# Hot-carrier noise temperature from diffusion and differential mobility

I want the noise power that a uniform piece of n-type semiconductor can deliver while a strong steady field drives its electrons. The claim to derive is

$$T_n(E)=\frac{q\,D(E)}{k\,\mu_d(E)},\qquad \mu_d(E)=\frac{dv}{dE},$$

where $D$ is the diffusion coefficient along the field and $v(E)$ is the drift speed. My plan is to find the noise current from the spreading of electrons, the conductance from the slope of $v(E)$, and then the power that a matched load can draw.

## Conventions and premises

The elementary charge is $q>0$, and $k$ is Boltzmann's constant. The bar has length $L$, cross-section $A$ and permittivity $\varepsilon$. The $x$ axis points along the force on an electron, so the electric field points along $-x$. I write $E>0$ for its magnitude and $v_i$ for the $x$ component of the velocity of electron $i$. The voltage is $V=\int_0^L E\,dx$. The current $I$ is counted positive along the electric field, so that a passive bar has $I>0$ when $V>0$.

Spectral densities are one-sided: the mean square of a current in a narrow band $\Delta f$ is $S_I\,\Delta f$. The noise temperature is defined by the available power in that band, $P_{av}=kT_n\,\Delta f$.

The premises are these.

1. The steady state is uniform. The electron density is $n$, its charge is compensated by fixed charge, and fields and currents run along the bar.
2. The number of electrons $N=nAL$ is fixed. An electron that leaves at one end is replaced at once at the other end by one with the same velocity. This removes contact noise, generation, recombination and trapping from the problem.
3. The electrons are nondegenerate and classical. At a given field their velocity fluctuations are independent of each other and stationary, with an integrable correlation function.
4. Disturbances are small enough to be treated to first order. They are slow and smooth on the scales of velocity and energy relaxation, so the mean velocity follows the local field as $\mu_d\,\delta E$.
5. The differential mobility is positive, $\mu_d>0$.

## Why a positive slope means stability

I first check what premise 5 does. A small excess density $\delta n$ changes the field according to Gauss's law. Since the field points along $-x$ and the electrons carry charge $-q$,

$$\frac{\partial\,\delta E}{\partial x}=\frac{q\,\delta n}{\varepsilon}.$$

The first-order change of the electron flux has three parts: the excess density drifts, the mean density responds to the changed field, and the excess diffuses. Thus

$$\delta\Gamma_x=v\,\delta n+n\mu_d\,\delta E-D\,\frac{\partial\,\delta n}{\partial x}.$$

I put this into the continuity equation $\partial_t\delta n=-\partial_x\delta\Gamma_x$ and eliminate the field:

$$\frac{\partial\,\delta n}{\partial t}=-v\frac{\partial\,\delta n}{\partial x}-\frac{qn\mu_d}{\varepsilon}\,\delta n+D\frac{\partial^2\delta n}{\partial x^2}.$$

A wave of wavenumber $\kappa$ therefore moves with speed $v$, and its amplitude decays at the rate $qn\mu_d/\varepsilon+D\kappa^2$. With $\mu_d>0$ and $D\ge0$ this rate is positive for every $\kappa$ within premise 4. The uniform state is stable against these disturbances.

## From electron velocities to the terminal current

At each cross-section the total current is the sum of conduction and displacement current:

$$I(t)=q\sum_i v_i\,\delta(x-x_i)+\varepsilon A\,\frac{\partial E}{\partial t}.$$

The signs agree because electrons moving along $+x$ carry positive current along $-x$, which is the direction of the field. The total current has no divergence, so $I$ does not depend on $x$. I average both sides over the length and get

$$I(t)=\frac{q}{L}\sum_{i=1}^{N}v_i(t)+C\,\frac{dV}{dt},\qquad C=\frac{\varepsilon A}{L}.$$

Now I split the velocities. Let $\xi_i$ be the fluctuation that electron $i$ would have in the steady uniform field. A disturbance $\delta E$ of the field adds the mean response $\mu_d\,\delta E(x_i,t)$. Individual electrons may respond differently, but the sum of their deviations from the mean response is a product of two fluctuations, and premise 4 drops it. To first order,

$$\sum_i v_i=Nv(E)+\mu_d\sum_i\delta E(x_i,t)+\sum_i\xi_i .$$

In the middle sum the density may be replaced by its mean, because $\delta n\,\delta E$ is again of second order:

$$\sum_i\delta E(x_i,t)=nA\int_0^L\delta E\,dx=nA\,\delta V .$$

This step takes care of the internal space charge. However the field fluctuates inside the bar, its integral is the terminal voltage, and nothing else about it enters. The fluctuation of the terminal current is

$$\delta I=g\,\delta V+C\,\frac{d\,\delta V}{dt}+I_n,$$

$$g=\frac{qnA\mu_d}{L},\qquad I_n=\frac{q}{L}\sum_i\xi_i .$$

The conductance contains the slope $dv/dE$, because the bar responds to a small change around its operating point. The same $g$ follows from differentiating the steady characteristic $I=qnA\,v(V/L)$ with respect to $V$. The source $I_n$ is the noise current that flows when the terminals are held at constant voltage.

## Diffusion as an integral over velocity correlations

I need the strength of $I_n$, and the diffusion coefficient supplies it. For one electron in the steady field let

$$K(s)=\langle\xi(t)\,\xi(t+s)\rangle .$$

Stationarity makes $K$ an even function of $s$ alone. The deviation of the electron's displacement from the mean drift after a time $t$ is $\delta X=\int_0^t\xi\,dt'$, so its variance is

$$\langle\delta X^2\rangle=\int_0^t\!\!\int_0^t K(t_1-t_2)\,dt_1\,dt_2 =2\int_0^t(t-s)\,K(s)\,ds .$$

The second form comes from collecting pairs of times by their separation $s$. For each positive separation the available length is $t-s$, and the two orderings of the times give the factor 2.

Diffusion means that the variance finally grows as $2Dt$. I therefore define $D$ by half the long-time growth rate. Differentiating the last integral with respect to $t$ gives $2\int_0^tK\,ds$, since the boundary term vanishes at $s=t$. Hence

$$D(E)=\lim_{t\to\infty}\frac12\frac{d}{dt}\langle\delta X^2\rangle=\int_0^\infty K(s)\,ds .$$

No equilibrium has been assumed. The average is taken in the driven steady state, and so $D$ may depend on $E$. Because $\xi$ is the velocity component along the force, this is the longitudinal coefficient.

## The noise current

The correlation function of the source is

$$\langle I_n(t)I_n(t+s)\rangle=\frac{q^2}{L^2}\sum_{i,j}\langle\xi_i(t)\xi_j(t+s)\rangle=\frac{q^2N}{L^2}K(s).$$

The terms with $i\ne j$ vanish by independence and by $\langle\xi_i\rangle=0$. The Wiener–Khinchin theorem for a stationary process gives the one-sided density

$$S_I(f)=4\int_0^\infty\frac{q^2N}{L^2}K(s)\cos(2\pi fs)\,ds .$$

At frequencies low against the decay rate of $K$, the cosine is replaced by 1. The remaining integral is $D$. With $N=nAL$,

$$S_I=\frac{4q^2nA}{L}\,D(E).$$

The quantity in front of $D$ carries one factor $q$ more than the one in front of $\mu_d$ in $g$. That is where the $q$ in the final formula comes from.

## The available power

I connect a load with admittance $Y=G+iB$, $G>0$. At angular frequency $\omega$ the load requires $\delta I=-Y\,\delta V$. The terminal equation then gives

$$\delta V=-\frac{I_n}{g+G+i(\omega C+B)} .$$

The power taken by the load in the band $\Delta f$ is $G$ times the mean-square voltage:

$$P=\frac{G\,S_I\,\Delta f}{(g+G)^2+(\omega C+B)^2}.$$

The choice $B=-\omega C$ removes the second square. For the rest I use

$$(g+G)^2-4gG=(g-G)^2\ge0 .$$

With $g>0$ it follows that $G/(g+G)^2\le1/(4g)$, with equality at $G=g$. The available power is

$$P_{av}=\frac{S_I}{4g}\,\Delta f .$$

The sample capacitance has dropped out, because a load of opposite susceptance cancels it. Premise 5 is needed here too: for $g<0$ the load $G=-g$ would make the denominator vanish, and no finite maximum would exist.

I compare with $P_{av}=kT_n\,\Delta f$ and insert the two results for the bar:

$$kT_n=\frac{1}{4}\cdot\frac{4q^2nAD}{L}\cdot\frac{L}{qnA\mu_d}=\frac{qD}{\mu_d}.$$

This is the result,

$$\boxed{T_n(E)=\frac{q\,D(E)}{k\,\mu_d(E)}}$$

The density and the dimensions of the bar cancel. Under the premises, $T_n$ is a property of the electron motion at the given field.

## The equilibrium limit

At zero field the bar is in equilibrium at the lattice temperature $T_L$, and the formula must return this temperature. I can test it without using noise at all.

Let a weak, smooth, static potential energy $U(x)$ act on the electrons. In equilibrium, nondegenerate electrons follow the Boltzmann distribution $n\propto e^{-U/kT_L}$, and there is no net flux. The force is $-dU/dx$, so drift and diffusion must cancel:

$$-\frac{n\mu}{q}\frac{dU}{dx}-D\frac{dn}{dx}=0,\qquad \frac{dn}{dx}=-\frac{n}{kT_L}\frac{dU}{dx}.$$

Wherever $dU/dx\ne0$, this gives the Einstein relation

$$D(0)=\frac{kT_L}{q}\,\mu(0).$$

At zero field $\mu_d(0)=\mu(0)$, since both are the initial slope of $v(E)$. Hence $T_n(0)=T_L$, and the current noise becomes $S_I=4kT_Lg$, which is Nyquist's formula.

As a microscopic check I take electrons of mass $m$ with linear damping time $\tau$. Equipartition gives $K(s)=(kT_L/m)e^{-s/\tau}$, and the steady drift gives $\mu=q\tau/m$. The integral over $K$ is $D=kT_L\tau/m$. The ratio $qD/(k\mu)$ is again $T_L$.

## What the noise temperature does and does not tell

I now want a driven case in which both $D$ and $\mu_d$ can be worked out. Let an electron switch between two states $a$ and $b$ with mobilities $\mu_a$ and $\mu_b$. The rates of leaving them are $r_a$ and $r_b$, independent of the field. In each state the electron has the linear damping just described, with thermal agitation at $T_L$. Its damping time is short against the stays in the states, and I work in that limit.

The occupation probabilities are $p_a=r_b/r$ and $p_b=r_a/r$, with $r=r_a+r_b$. A deviation from them decays as $e^{-rt}$. The state-dependent drift velocity takes the values $\mu_aE$ and $\mu_bE$, so its correlation function is

$$K_{sw}(s)=p_ap_b(\mu_a-\mu_b)^2E^2\,e^{-rs},\qquad s\ge0 .$$

The prefactor is the variance of a two-valued quantity. Integration over $s$ divides it by $r$. The thermal motion within the states adds $kT_L\mu_a/q$ or $kT_L\mu_b/q$, weighted by occupation. With $\bar\mu=p_a\mu_a+p_b\mu_b$,

$$D=\frac{kT_L}{q}\bar\mu+\frac{p_ap_b(\mu_a-\mu_b)^2E^2}{r}.$$

The drift speed is $\bar\mu E$, so $\mu_d=\bar\mu$ and

$$T_n=T_L+\frac{q\,p_ap_b(\mu_a-\mu_b)^2E^2}{k\,r\,\bar\mu}.$$

I read two things from this.

- For $\mu_a\ne\mu_b$ and $E\ne0$ the noise temperature lies above $T_L$, although the agitation within each state is thermal at $T_L$. The excess comes from random switching between two drift velocities. So $T_n$ need not be the temperature of the random motion within a state.
- For $\mu_a=\mu_b$ the excess vanishes at every field, while a current still flows. So $T_n=T_L$ follows from equilibrium, but it does not prove equilibrium.

## Numerical illustration

I take a model of n-type silicon with the lattice held at 300 K and a field of 10 kV/cm. The transport parameters are assumed, so the noise temperature is the model's and not a measured property of silicon. For the drift speed I assume

$$v(E)=\frac{\mu_0E}{1+E/E_c},$$

with an assumed low-field mobility $\mu_0$ of 1400 cm²/(V s) and an assumed characteristic field $E_c$ of 7.5 kV/cm. The longitudinal diffusion coefficient at the operating field is assumed to be 18 cm²/s.

The quotient rule gives the differential mobility

$$\mu_d=\frac{\mu_0}{(1+E/E_c)^2},$$

which is 257 cm²/(V s) here. The ratio $D/\mu_d$ is 70 mV, and division by $k/q$ gives

**$T_n$ = 812 K.**

This is 2.71 times the lattice temperature. The Einstein relation puts the zero-field diffusion coefficient of the model at 36.2 cm²/s. At the operating field $D$ is thus smaller than in equilibrium, and yet $T_n$ is higher. The reason is visible in the two ratios: $D$ has fallen to 0.497 of its zero-field value, while $\mu_d$ has fallen to 0.184 of its own.

If I had used the chord mobility $v/E=\mu_0/(1+E/E_c)$ in place of the slope, I would have found 348 K. That value is too low by the factor $1+E/E_c$, here 2.33.

How does the fall of $D$ compare with the fall of the two mobilities? The curves show $v/E$ and $\mu_d$ as fractions of $\mu_0$ for $E_c$ = 7.5 kV/cm, and the point shows the assumed $D$ at 10 kV/cm as a fraction of $D(0)$, with $\mu_0$ = 1400 cm²/(V s) and $T_L$ = 300 K. The height of the point divided by that of a curve at the same field is the temperature ratio to $T_L$ that this mobility gives: the point lies far above the curve for $\mu_d$, but only a little above the one for $v/E$.

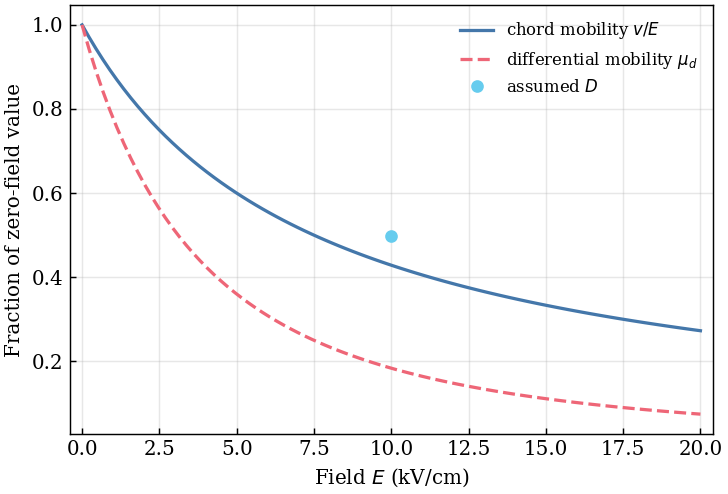

To see the terminal quantities, I give the bar a length of 10 µm, a cross-section of 100 µm² and an electron density of 10¹⁵ cm⁻³. The rest follows from the formulas above.

| Quantity | Value |
|---|---|
| Voltage $EL$ | 10 V |
| Steady current $qnAv$ | 0.961 mA |
| Differential conductance $g$ | 4.12 × 10⁻⁵ A/V |
| Noise current, rms in a band of 1 MHz | 1.36 nA |
| Available noise power in the same band | 1.12 × 10⁻¹⁴ W |

The band is taken to lie where premise 4 holds. With the relative permittivity 11.7 of silicon (compiled value at 300 K, Ioffe Institute), the decay time $\varepsilon/(qn\mu_d)$ of a long-wavelength charge disturbance is 25.1 ps. It is positive, as the stability condition requires. Changing the length, the cross-section or the density at the same field and transport parameters would leave $T_n$ and the available noise power in the band unchanged, because these quantities cancel in $S_I/(4kg)$.